## Peak force of a reaction layer that grows parabolically and relaxes

A product layer forms between two solids and thickens by diffusion. Each new sheet of product carries a stress when it joins the layer, and that stress then decays. Growth raises the force in the layer and relaxation lowers it. The derivation below gives the force as a function of time, proves that it has a single peak, and locates that peak.

### Premises and conventions

Time $t$ starts when the product has zero thickness. Tension is positive. The film force $F$ is the in-plane stress integrated over the thickness of the product layer, a force per unit width. Stresses in the neighbouring solids are not part of $F$. The premises are:

1. **Growth.** The thickness is $h(t)=\sqrt{Kt}$, with constant $K>0$. This convention, $h^2=Kt$, fixes the meaning of $K$. Product is added at one or both faces, and none is consumed.
2. **Formation stress.** Every sheet joins the layer with the same equi-biaxial in-plane stress $\sigma_0$. The stress normal to the layer is zero.
3. **Constraint.** The neighbours hold the in-plane total strain of a sheet fixed from the moment it forms. The layer is laterally uniform, and the temperature is constant.
4. **Relaxation.** The product is an isotropic Maxwell solid: elastic and viscous strains add, and viscous flow conserves volume. Its biaxial modulus $M$ and shear viscosity $\eta$ are constant.
5. **Small strain.** The force is taken to first order in strain, so each sheet enters with its thickness at formation.

The formulas are written for $\sigma_0>0$. For $\sigma_0<0$ the force changes sign, and the peak is a peak of $|F|$.

### Step 1: relaxation of one sheet

Let $\sigma$ be the in-plane stress of a sheet. Its stress tensor is $\mathrm{diag}(\sigma,\sigma,0)$, with mean normal stress $2\sigma/3$. The in-plane deviatoric stress is therefore

$$
s_{xx}=\sigma-\frac{2\sigma}{3}=\frac{\sigma}{3}.
$$

Viscous flow obeys $\dot\varepsilon^{\,v}_{xx}=s_{xx}/(2\eta)=\sigma/(6\eta)$. The elastic in-plane strain is $\sigma/M$. Since the total in-plane strain is fixed, the two rates add to zero:

$$
\frac{\dot\sigma}{M}+\frac{\sigma}{6\eta}=0 .
$$

With the relaxation time

$$
\tau=\frac{6\eta}{M},
$$

a sheet formed at time $s$ has, at a later time $t$, the stress

$$
\sigma(t,s)=\sigma_0\,e^{-(t-s)/\tau}.
$$

Here $\tau$ is the relaxation time of the equi-biaxial stress under fixed in-plane strain.

### Step 2: sum over all sheets

The product formed between $s$ and $s+ds$ has thickness

$$
dh=\dot h(s)\,ds=\frac12\sqrt{\frac{K}{s}}\,ds .
$$

Its contribution to the force is $\sigma(t,s)\,dh$. The position of the sheet does not enter this product, so the sum is the same whichever face grows. Hence

$$
F(t)=\frac{\sigma_0\sqrt K}{2}\int_0^t \frac{e^{-(t-s)/\tau}}{\sqrt s}\,ds .
$$

The growth rate diverges at $s=0$, but $s^{-1/2}$ is integrable there, so the force is finite.

### Step 3: reduction to the Dawson function

Substitute $s=\tau u^2$ with $u\ge 0$. Then $ds=2\tau u\,du$ and $\sqrt s=\sqrt\tau\,u$, so that

$$
\frac{ds}{\sqrt s}=2\sqrt\tau\,du .
$$

The upper limit becomes

$$
x=\sqrt{t/\tau}.
$$

The factor 2 cancels the factor $1/2$ in the force integral, which gives

$$
F(t)=\sigma_0\sqrt{K\tau}\;D(x),\qquad
D(x)=e^{-x^2}\int_0^x e^{u^2}\,du .
$$

$D$ is the Dawson function. Integrating the exponential series term by term gives a form suited to evaluation:

$$
D(x)=e^{-x^2}\sum_{n=0}^{\infty}\frac{x^{2n+1}}{n!\,(2n+1)} .
$$

The parameters $\sigma_0$ and $K$ set the scale of the force alone. The shape of the curve depends on $t/\tau$.

### Step 4: rate equation for the force

The product rule applied to $D$ gives

$$
D'(x)=1-2xD(x).
$$

Because $dx/dt=1/(2\tau x)$, the force changes at the rate

$$
\frac{dF}{dt}
=\frac{\sigma_0}{2x}\sqrt{\frac K\tau}\,\bigl[1-2xD(x)\bigr]
=\sigma_0\dot h(t)-\frac{F(t)}{\tau}.
$$

The last form uses $\dot h(t)=\sqrt{K/\tau}/(2x)$. Its first term is the force brought in by new product, and its second is the force lost by relaxation. The two terms balance at a stationary point.

### Step 5: there is one peak

**Existence.** $D(0)=0$, and $D(x)>0$ for $x>0$. For $0\le u\le x$,

$$
x^2-u^2=(x-u)(x+u)\ge x(x-u),
$$

and therefore

$$
D(x)\le\int_0^x e^{-x(x-u)}\,du=\frac{1-e^{-x^2}}{x}<\frac1x .
$$

So $D\to0$ as $x\to\infty$. A continuous function that is zero at the origin, positive beyond it and tends to zero at infinity attains a maximum at some $x_*>0$.

**Uniqueness.** Differentiating $D'=1-2xD$ once more gives

$$
D''=-2D-2xD' .
$$

At a stationary point with $x>0$ this becomes $D''=-2D<0$, so every such point is a strict local maximum. Suppose there were two. On the closed interval between them $D$ has a minimum. It cannot lie at either end, because $D$ falls on moving inward from a strict maximum. It would thus be an interior stationary point that is not a strict maximum, which is a contradiction. Hence $x_*$ is the one stationary point. Since $t=\tau x^2$ increases with $x$, the force rises until $t_*=\tau x_*^2$ and falls afterwards.

### Step 6: position and height of the peak

Setting $D'=0$ gives the peak condition

$$
2x_*D(x_*)=1,\qquad\text{so}\qquad D(x_*)=\frac{1}{2x_*}.
$$

The root can be bracketed by hand. For $0<u<x$ the factor $e^{u^2-x^2}$ is below 1, so $D(x)<x$. Then

$$
1-2xD(x)>1-2x^2\ge0\qquad\text{for}\quad 0<x\le\frac{1}{\sqrt2},
$$

and the force is still rising at $x=1/\sqrt2$. At $x=1$, the first three terms of the exponential series give

$$
\int_0^1e^{u^2}du>1+\frac13+\frac1{10}=\frac{43}{30}.
$$

It follows that $2D(1)>43/(15e)>1$, because $e<43/15$. The force is already falling at $x=1$. Consequently

$$
\frac1{\sqrt2}<x_*<1,\qquad \frac{\tau}{2}<t_*<\tau .
$$

Numerical solution of the peak condition within this bracket gives $x_*=$ 0.9241. The result is

$$
t_*=x_*^2\,\tau,\qquad
F_*=\frac{\sigma_0\sqrt{K\tau}}{2x_*},
$$

with the coefficients

- $x_*^2=$ 0.854 for the peak time in units of $\tau$,
- $1/(2x_*)=$ 0.541 for the peak force in units of $\sigma_0\sqrt{K\tau}$.

The peak time is independent of $K$ and $\sigma_0$. A fourfold $K$ at fixed $\tau$ doubles the peak force and leaves its time unchanged. A fourfold $\tau$ at fixed $K$ also doubles the peak force, but delays it by a factor of four.

### Step 7: mean stress and limiting forms

The mean stress in the layer is $\bar\sigma=F/h$. With $h=\sqrt{K\tau}\,x$ and the substitution $u=xv$,

$$
\frac{\bar\sigma}{\sigma_0}=\frac{D(x)}{x}=\int_0^1e^{-x^2(1-v^2)}\,dv .
$$

For $0\le v<1$ the integrand decreases as $x$ grows, so the mean stress falls from the start, even while the force is rising. At the peak it equals

$$
\bar\sigma_*=\frac{\sigma_0}{2x_*^2}=\frac{\sigma_0\tau}{2t_*},
$$

which is 0.585 of the formation stress. A maximum of force is thus not a maximum of mean stress.

**Early times.** Multiplying the series for the two factors of $D$,

$$
D(x)=\bigl(1-x^2+\dots\bigr)\Bigl(x+\frac{x^3}{3}+\dots\Bigr)
=x-\frac{2x^3}{3}+O(x^5),
$$

which gives

$$
F(t)=\sigma_0h(t)\left[1-\frac{2t}{3\tau}+O\!\left(\frac{t^2}{\tau^2}\right)\right].
$$

The leading term is the force of a layer without relaxation.

**Late times.** Write $2xD(x)$ as the quotient of $\int_0^xe^{u^2}du$ and $e^{x^2}/(2x)$. Both diverge as $x\to\infty$, and the ratio of their derivatives is

$$
\frac{e^{x^2}}{e^{x^2}\left[1-1/(2x^2)\right]}\longrightarrow1 .
$$

By l'Hôpital's rule $2xD\to1$, and therefore

$$
F(t)\sim\frac{\sigma_0\sqrt{K\tau}}{2x}
=\frac{\sigma_0\tau}{2}\sqrt{\frac Kt}
=\sigma_0\tau\,\dot h(t)\qquad (t/\tau\to\infty).
$$

The force then decays as $t^{-1/2}$, although the layer continues to thicken.

The time $t/\tau$ is varied on a logarithmic axis, and the force in units of $\sigma_0\sqrt{K\tau}$ is plotted with its early and late limiting forms; in these units no parameter remains to be fixed. The full result leaves the line of the layer without relaxation, crosses the late-time form exactly at the peak, $t_*/\tau=$ 0.854, and then approaches that form from above.

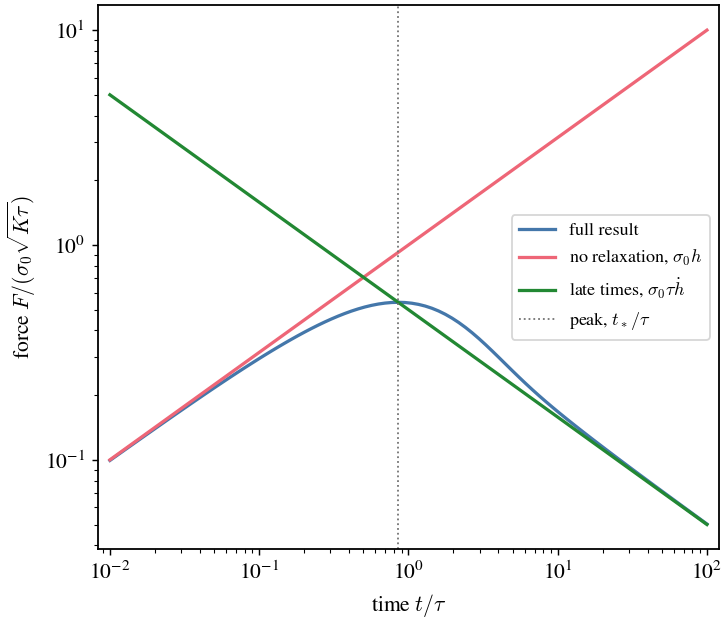

### Numerical illustration: a model Cu$_3$Sn layer

Consider a model layer that stands for Cu$_3$Sn growing between Cu and Cu$_6$Sn$_5$ at 420 K. Its three parameters are assumed for this temperature:

- formation stress $\sigma_0=$ 200 MPa, tensile,
- growth constant $K=$ 2 nm²/s,
- relaxation time $\tau=$ 200000 s.

The results are those of the model, not measured properties of the compound.

The length scale is $\sqrt{K\tau}=$ 632 nm, and the force scale is $\sigma_0\sqrt{K\tau}=$ 126 N/m. The peak comes at $t_*=$ 1.71 × 10⁵ s. The table compares it with an earlier and a later time.

| Time | Thickness $h$ (nm) | Mean stress $\bar\sigma$ (MPa) | Force $F$ (N/m) |
|---|---|---|---|
| $\tau/4$ | 316 | 170 | 53.7 |
| $t_*$ | 584 | 117 | 68.4 |
| $4\tau$ | 1260 | 30.1 | 38.1 |

Without relaxation, the layer at $t_*$ would carry $\sigma_0h(t_*)=$ 117 N/m. With relaxation, the largest force that this model layer reaches is $F_*=$ 68.4 N/m.